Start with the energy axis, which all three panels share. Panel (a) is a band plot turned on its side, so each sampled level sits directly above the place where it contributes to the spectra below. The band comes from an sp³ tight-binding model of a zinc-blende crystal. It is doubly degenerate from Γ to X, and the spectra count one of the two partners, so each has unit area.

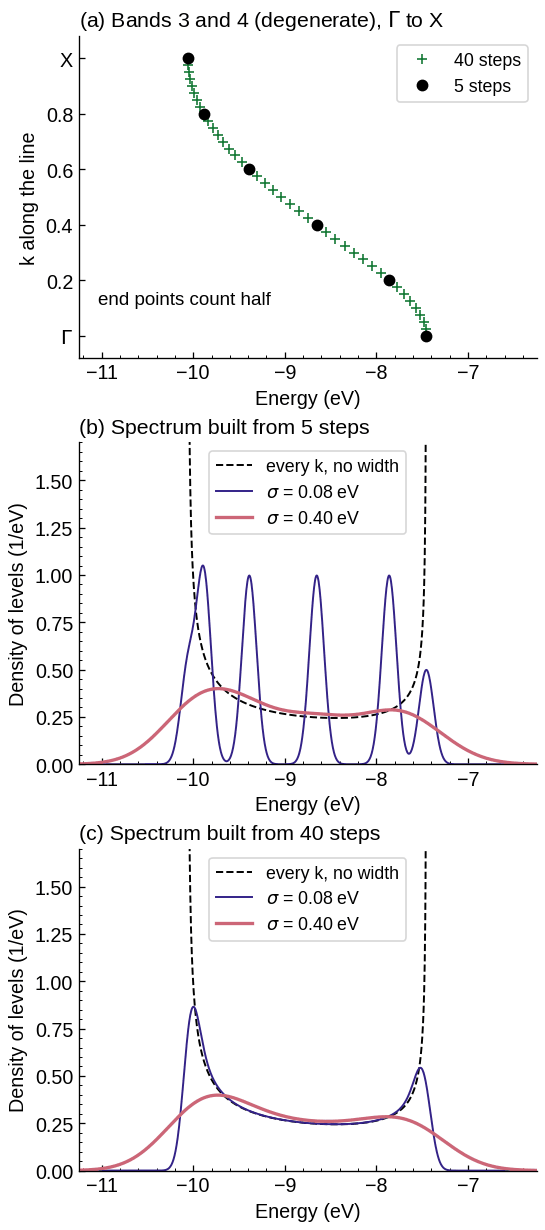

**From points to peaks**

Drop a vertical line from each black dot in (a) into (b). The method replaces every sampled level by a Gaussian of standard deviation $\sigma$ and area $w$, the weight of that k point. With five steps, an interior point has $w = 1/5$, and its peak height at the smaller width is

$$\frac{w}{\sigma\sqrt{2\pi}} = \frac{0.2}{0.08 \times 2.507} \approx 1.0\ \text{eV}^{-1}.$$

Check this against the dark blue peaks in the middle of (b). Their common height contains no band structure, only $w$ and $\sigma$. The band enters through their positions.

The peak at Γ is half as high because an end point borders one interval instead of two. X has the same half weight, but there are six dots and only five maxima. The missing one is the shoulder on the far left: X lies about 0.17 eV from its neighbour, roughly $2\sigma$, too close for the weaker Gaussian to form its own maximum.

**Choosing $\sigma$ for a given grid**

The peaks must overlap enough to erase the grid. For equal Gaussians at a spacing $d$, the leading ripple, relative to the mean, has amplitude

$$r \approx 2\,e^{-2\pi^2\sigma^2/d^2}.$$

At $\sigma = d/2$ this is about 1.4%. The exponent is quadratic in $\sigma/d$, so the change from isolated spikes to a smooth curve is abrupt.

The spacing that matters is in energy, not in k. Equal steps in k spread out where the band is steep, so find the widest horizontal gap between neighbouring black dots in (a). Half that gap is the smallest $\sigma$ that five steps can support at this ripple level, and it is almost exactly the width of the salmon curve.

The same gap tells you how many steps the narrower width needs. For $\sigma = 0.08$ eV, the spacing should not exceed 0.16 eV. The widest gap must therefore shrink about fivefold, which calls for some 25 steps. The 40 steps in (c) meet that with room to spare, and the dark blue curve runs smoothly along the dashed one through the middle of the band.

**Separating the two errors**

Two comparisons isolate the two settings:

- **Same colour, (b) against (c):** $\sigma$ is fixed and the grid changes. Any difference is sampling error.
- **Solid against dashed in (c):** the grid is fine enough for both widths. What remains is broadening error.

Apply both to the salmon curve. Between (b) and (c) it hardly moves, so a convergence test in k would pass it at five steps. Yet in (c) it still misses the dashed curve badly near both ends. Refining the grid converges the spectrum to the exact density *convolved with the Gaussian*; only a smaller $\sigma$ brings it closer to the density itself.

The cost can be measured. In (c), take the distance between the two salmon maxima and compare it with the energy span of the band in (a). Close to 30% of the bandwidth has gone. At an inverse-square-root edge, Gaussian broadening puts the maximum about $0.8\sigma$ inside the true edge, and at the larger width the rest of the band adds to the shift. Peak positions in a broadened spectrum are therefore poor band edges, even when the grid is converged.

**Testing a peak by changing $\sigma$**

Peak heights carry a further diagnostic. An isolated sampled level has height proportional to $1/\sigma$. A one-dimensional band edge, where the density diverges as the inverse square root of the distance from the edge, gives a height proportional to $1/\sqrt{\sigma}$ once the grid is fine enough.

The two widths here differ by a factor of five. Read the left-hand maxima of the two solid curves in (c) and take their ratio. It falls just below $\sqrt{5} \approx 2.24$, far from 5: this peak belongs to the band edge, not to a single k point.

The unequal heights of the two dark blue edge peaks in (c) are also physical. Near an edge the density varies as the inverse square root of the band curvature. The outermost intervals between black dots give a rough curvature ratio: about 0.41 eV at Γ against 0.17 eV at X, so the X peak should be higher by about $\sqrt{0.41/0.17} \approx 1.6$. The peaks in (c) bear this out.

These edge exponents belong to sampling along a line. In a full Brillouin-zone integration, an ordinary three-dimensional band edge starts as a square root and does not diverge, so the $1/\sqrt{\sigma}$ test must be replaced. The separation of sampling error from broadening error carries over unchanged.